Dear colleague,

The ratio of the aluminium bound-exciton line to the free-exciton line in compensated silicon can be turned into a density of neutral acceptors. The ratio is proportional to that density at any degree of saturation, provided that the free-exciton density is the same in the samples compared. If the pump is held fixed instead, the free-exciton density changes with doping and proportionality needs a further condition. I derive both statements, then two procedures that remove the effect of saturation.

## Premises and conventions

1. The probed volume is uniform and in steady state. All rates are per unit volume.
2. A neutral acceptor binds at most one exciton. Let $n_0$ be the density of neutral acceptors without an exciton and $n_B$ the density of those with one. The density to be calibrated is $N=n_0+n_B$.
3. Free excitons, of density $n_F$, are captured at the rate $C\,n_F n_0$, with a constant capture coefficient $C$.
4. A bound exciton recombines at the total rate $1/t_B$, which includes radiative and non-radiative paths, or is released thermally at the rate $e$. After either event the acceptor is at once neutral and ready for another capture.
5. The pump creates free excitons at the rate $G$. Apart from capture by the acceptors, they are lost at the rate $n_F/t_F$.
6. Intensities are photon rates, integrated over each line:
$$I_B=\frac{n_B}{t_{Br}},\qquad I_F=\frac{n_F}{t_{Fr}}.$$
The radiative times $t_{Br}$ and $t_{Fr}$ are the inverse rates of emission into these lines. Both lines are collected with the same efficiency.
7. The constants $C$, $t_B$, $t_F$, $t_{Br}$ and $t_{Fr}$ are the same in all samples compared.
8. The acceptor density $N_A$ exceeds the donor density $N_D$. All donors stay ionised under the pump, and the difference between the free-electron and free-hole densities is neglected against $N$.

## What compensation does to the calibrated density

Let $N_A^-$ be the density of ionised acceptors, and $n$ and $p$ the densities of free electrons and holes. An acceptor with a bound exciton has no net charge, so charge neutrality reads
$$p+N_D=n+N_A^- .$$
Each acceptor is either ionised or counted in $N$, hence $N_A^-=N_A-N$. Substitution gives $N=N_A-N_D+n-p$, and premise 8 reduces this to
$$N=N_A-N_D. \tag{1}$$
The optical ratio therefore calibrates the net acceptor density. The total aluminium density follows after $N_D$ has been added.

## Balance of the bound excitons

Capture fills the acceptors, while recombination and release empty them:
$$\frac{dn_B}{dt}=C n_F(N-n_B)-\left(\frac1{t_B}+e\right)n_B .$$
In steady state the left side vanishes. Collecting the terms in $n_B$ gives
$$n_B\left(C n_F+\frac1{t_B}+e\right)=C n_F N .$$
Multiplication by $t_B$ and division by the bracket yield
$$n_B=\frac{N\,C t_B n_F}{1+e t_B+C t_B n_F}. \tag{2}$$
Now divide the two intensities of premise 6. The factor $n_F$ in the numerator of (2) cancels against the one in $I_F$:
$$\frac{I_B}{I_F}=\frac{n_B}{n_F}\frac{t_{Fr}}{t_{Br}}
=\frac{N\,C t_B\,(t_{Fr}/t_{Br})}{1+e t_B+C t_B n_F}. \tag{3}$$

## When thermal release can be dropped

The release rate follows from detailed balance. Consider a thermal equilibrium at temperature $T$ in which capture and release balance by themselves, so that $C n_F n_0=e n_B$. Treat the free excitons as a dilute Boltzmann gas with a parabolic band of density-of-states mass $M$ and degeneracy $g_F$. With the chemical potential $\mu$ measured from the bottom of this band,
$$n_F=g_F e^{\mu/k_BT}\int_0^\infty\frac{k^2dk}{2\pi^2}\,e^{-\hbar^2k^2/2Mk_BT}
=g_F\left(\frac{Mk_BT}{2\pi\hbar^2}\right)^{3/2}e^{\mu/k_BT}.$$
Let $E$ be the energy that binds the exciton to the neutral acceptor, and let $g_B$ and $g_0$ be the degeneracies of the acceptor with and without the exciton. The Boltzmann weights of these two states give
$$\frac{n_B}{n_0}=\frac{g_B}{g_0}\,e^{(\mu+E)/k_BT}.$$
In $e=C n_F n_0/n_B$ the chemical potential cancels:
$$e=C\,\gamma\left(\frac{Mk_BT}{2\pi\hbar^2}\right)^{3/2}e^{-E/k_BT},\qquad \gamma=\frac{g_Fg_0}{g_B}. \tag{4}$$
The same $e$ applies under the pump if the lattice and the motion of the free excitons have the temperature $T$.

Omitting $e t_B$ from (3) at a given $n_F$ multiplies the ratio by
$$1+\frac{e t_B}{1+C t_B n_F}\le 1+e t_B .$$
The relative error is thus at most $e t_B$. For $e t_B\ll1$ we may write
$$\mathcal R\equiv\frac{I_B}{I_F}=\frac{N K}{1+x},\qquad K=C t_B\frac{t_{Fr}}{t_{Br}},\qquad x=C t_B n_F. \tag{5}$$
The quantity $x$ measures saturation: by (2) without release, the fraction of neutral acceptors that hold an exciton is $x/(1+x)$.

At fixed $n_F$ the denominator of (5) is the same for every sample, and $\mathcal R$ is proportional to $N$ for any value of $x$. Saturation lowers the slope from $K$ to $K/(1+x)$ and leaves the proportionality intact.

## What changes at fixed pump

With release neglected, the free excitons obey
$$G=\frac{n_F}{t_F}+C n_F(N-n_B)=\frac{n_F}{t_F}+\frac{n_B}{t_B},$$
where the second form uses the steady balance of the bound excitons. Multiply by $C t_B t_F$, insert $n_B=Nx/(1+x)$, and define
$$g=C t_B t_F G,\qquad \nu=N C t_F .$$
The result is
$$g=x+\frac{\nu x}{1+x}. \tag{6}$$
Here $g$ is the value that $x$ would take without acceptors, and $\nu$ compares capture by empty acceptors with all other losses of free excitons. The right side of (6) rises steadily from zero without bound as $x$ grows from zero, so there is one positive solution. Multiplication by $1+x$ gives $x^2+(1+\nu-g)x-g=0$, whose positive root is
$$x=\frac{g-1-\nu+\sqrt{(g-1-\nu)^2+4g}}{2}. \tag{7}$$

To find how $x$ responds to doping, differentiate (6) at constant $g$:
$$0=\left[1+\frac{\nu}{(1+x)^2}\right]dx+\frac{x}{1+x}\,d\nu .$$
Since $\nu$ is proportional to $N$, this is equivalent to
$$\frac{d\ln x}{d\ln N}=-\frac{\nu(1+x)}{(1+x)^2+\nu}.$$
More acceptors drain the free-exciton population and so reduce the saturation. From (5), the local exponent of the calibration curve is
$$\frac{d\ln\mathcal R}{d\ln N}=1-\frac{x}{1+x}\frac{d\ln x}{d\ln N}
=1+\frac{\nu x}{(1+x)^2+\nu}. \tag{8}$$
It exceeds one for every positive $\nu$ and $g$. At fixed pump the ratio therefore rises faster than the acceptor density.

## Two regimes of near-proportionality at fixed pump

**Weak pump.** Equation (6) shows that $0<x<g$ for positive $\nu$. Equation (5) then gives
$$\frac{NK}{1+g}<\mathcal R<NK .$$
If $g\ll1$, the two bounds nearly coincide and $\mathcal R\simeq NK$, whatever the value of $\nu$.

**Weak capture.** Add one to both sides of (6) and divide by $1+x$:
$$\frac{1+g}{1+x}=1+\frac{\nu x}{(1+x)^2}.$$
Because $(1-x)^2\ge0$ implies $4x\le(1+x)^2$, the last term is at most $\nu/4$. Hence
$$\frac{NK}{1+g}<\mathcal R\le\frac{NK}{1+g}\left(1+\frac{\nu}{4}\right). \tag{9}$$
If $\nu\ll4$ for every sample in the series, then $\mathcal R\simeq NK/(1+g)$. This is proportional to $N$ even when $g$ is large, because the acceptors then hardly alter $n_F$.

Small saturation is thus a sufficient condition for a linear calibration, and the weak-capture regime shows that it is not a necessary one.

## Two procedures that remove the saturation error

**Match the free-exciton line.** By premise 6, equal $I_F$ means equal $n_F$. Adjust the pump on the second sample until its free-exciton intensity equals that of the reference, with the same probed volume and collection efficiency. Both samples then have the same $x$, and (5) gives
$$\frac{N_2}{N_1}=\frac{\mathcal R_2}{\mathcal R_1}. \tag{10}$$
None of the constants $C$, $t_B$, $t_F$, $t_{Br}$ and $t_{Fr}$ is needed.

**Extrapolate to zero pump.** Invert (5) and substitute $n_F=t_{Fr}I_F$:
$$\frac{I_F}{I_B}=\frac{1}{NK}+\frac{t_{Br}}{N}\,I_F . \tag{11}$$
The second coefficient follows from $C t_B t_{Fr}/K=t_{Br}$. If you vary the pump on one sample and plot $I_F/I_B$ against $I_F$, the premises predict a straight line with intercept $1/(NK)$. A common collection efficiency rescales the horizontal axis and leaves the intercept unchanged. The ratio of the intercepts of two samples is the inverse ratio of their neutral-acceptor densities.

The slope of (11) divided by its intercept is $C t_B t_{Fr}$. Multiplied by $I_F$, this quotient is $x$, so the same plot gives the saturation at each pump level without an absolute photon count.

## Numerical illustration: two compensated silicon samples

Take two aluminium-doped samples at 4.2 K, each with $N_D=$ 2 × 10¹³ cm$^{-3}$. The reference, sample 1, has $N_A=$ 3 × 10¹³ cm$^{-3}$, and sample 2 has $N_A=$ 1.2 × 10¹⁴ cm$^{-3}$. By (1), their neutral-acceptor densities are $N_1=$ 1.00 × 10¹³ cm$^{-3}$ and $N_2=$ 1.00 × 10¹⁴ cm$^{-3}$. The second value is what the optical calibration should recover. The common pump creates $G=$ 2.5 × 10²⁰ excitons per cm$^3$ and second.

The kinetic constants are assumed parameters of the model: $C=$ 10⁻⁷ cm$^3$/s, $t_B=$ 80 ns, $t_F=$ 1000 ns, $t_{Br}=$ 10⁻⁴ s and $t_{Fr}=$ 10⁻³ s. For thermal release I also assume $E=$ 5 meV, $M=$ 0.6 electron masses and $\gamma=$ 10. The results below belong to this model.

First check the release. Equation (4) gives $e=$ 9670 s$^{-1}$, and thus $e t_B=$ 7.73 × 10⁻⁴. This is below one per cent, so (5) may be used.

Next compute the saturation. The pump parameter is $g=$ 2, and the capture parameters are $\nu_1=$ 1 and $\nu_2=$ 10. Equation (7) gives the values of $x$ in the first two rows of the table, and (5) gives the intensity ratios. The last column shows the density obtained by simple proportion from sample 1.

| Measurement | $G$ (cm$^{-3}$ s$^{-1}$) | $x$ | $I_B/I_F$ | Inferred $N$ (cm$^{-3}$) |
|---|---|---|---|---|
| Sample 1, common pump | 2.5 × 10²⁰ | 1.41 | 0.331 | reference |
| Sample 2, common pump | 2.5 × 10²⁰ | 0.217 | 6.57 | 1.98 × 10¹⁴ |
| Sample 2, matched $I_F$ | 9.09 × 10²⁰ | 1.41 | 3.31 | 1.00 × 10¹⁴ |

At the common pump, simple proportion overestimates $N_2$ by the factor
$$\frac{1+x_1}{1+x_2}=1.98.$$
The reference is more strongly saturated than sample 2, so its ratio is suppressed more.

For the matched measurement, put $x=x_1$ and $\nu=\nu_2$ into (6). The required pump parameter is 7.27, which means raising the pump on sample 2 by the factor 3.64. The free-exciton intensities are then equal, and (10) returns $N_2=$ 1.00 × 10¹⁴ cm$^{-3}$. Adding $N_D$ gives the total aluminium density, 1.20 × 10¹⁴ cm$^{-3}$, in agreement with the value set at the start.

The neutral-acceptor density $N$ is varied in the plot of $I_B/I_F$, with the kinetic constants above held fixed and either the pump kept at $G=$ 2.5 × 10²⁰ cm$^{-3}$ s$^{-1}$ or the free-exciton intensity kept at that of sample 1, where $x=$ 1.41. At matched $I_F$ the ratio follows a straight line through the origin. At the common pump the curve crosses this line at sample 1 and then rises above it, reaching 6.57 instead of 3.31 at sample 2.

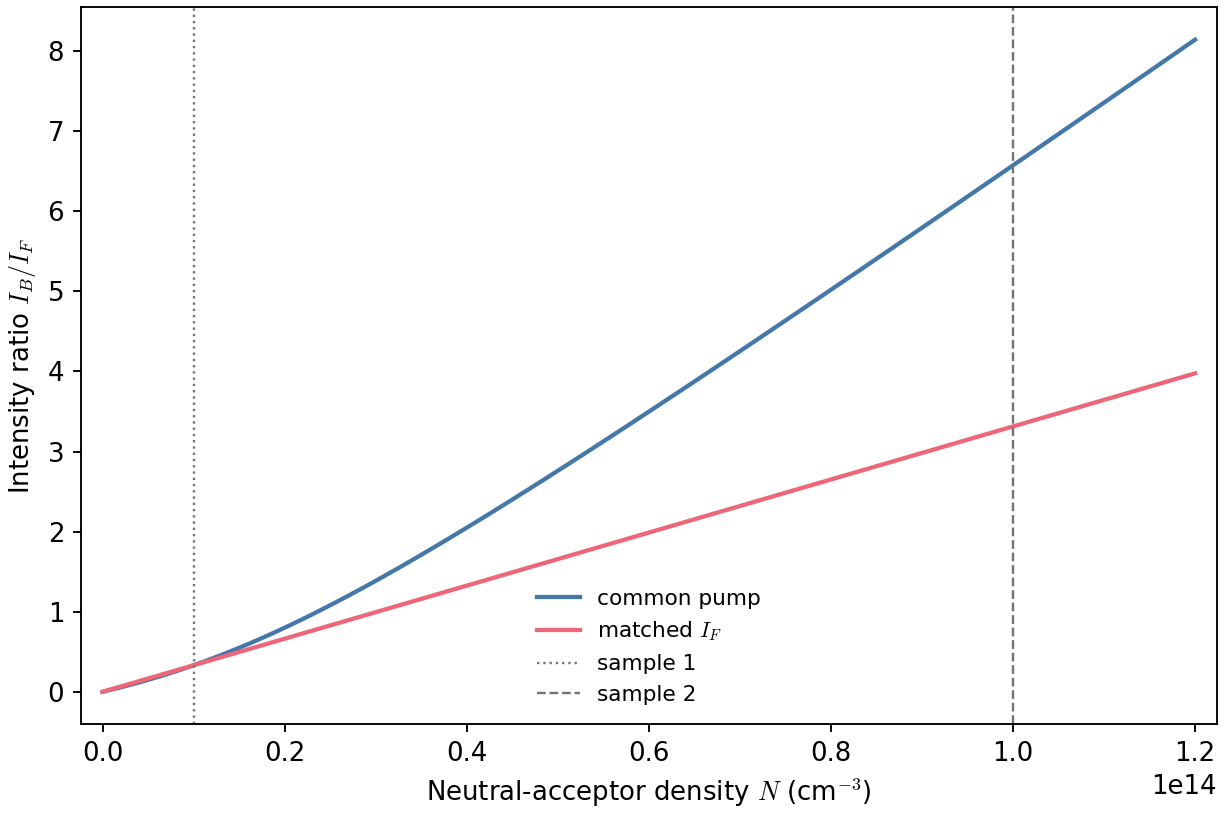

The two pump levels on sample 2 also serve for the extrapolation. The straight line (11) through them has an intercept whose inverse is $I_B/I_F=$ 8, equal to the unsaturated value $N_2K$.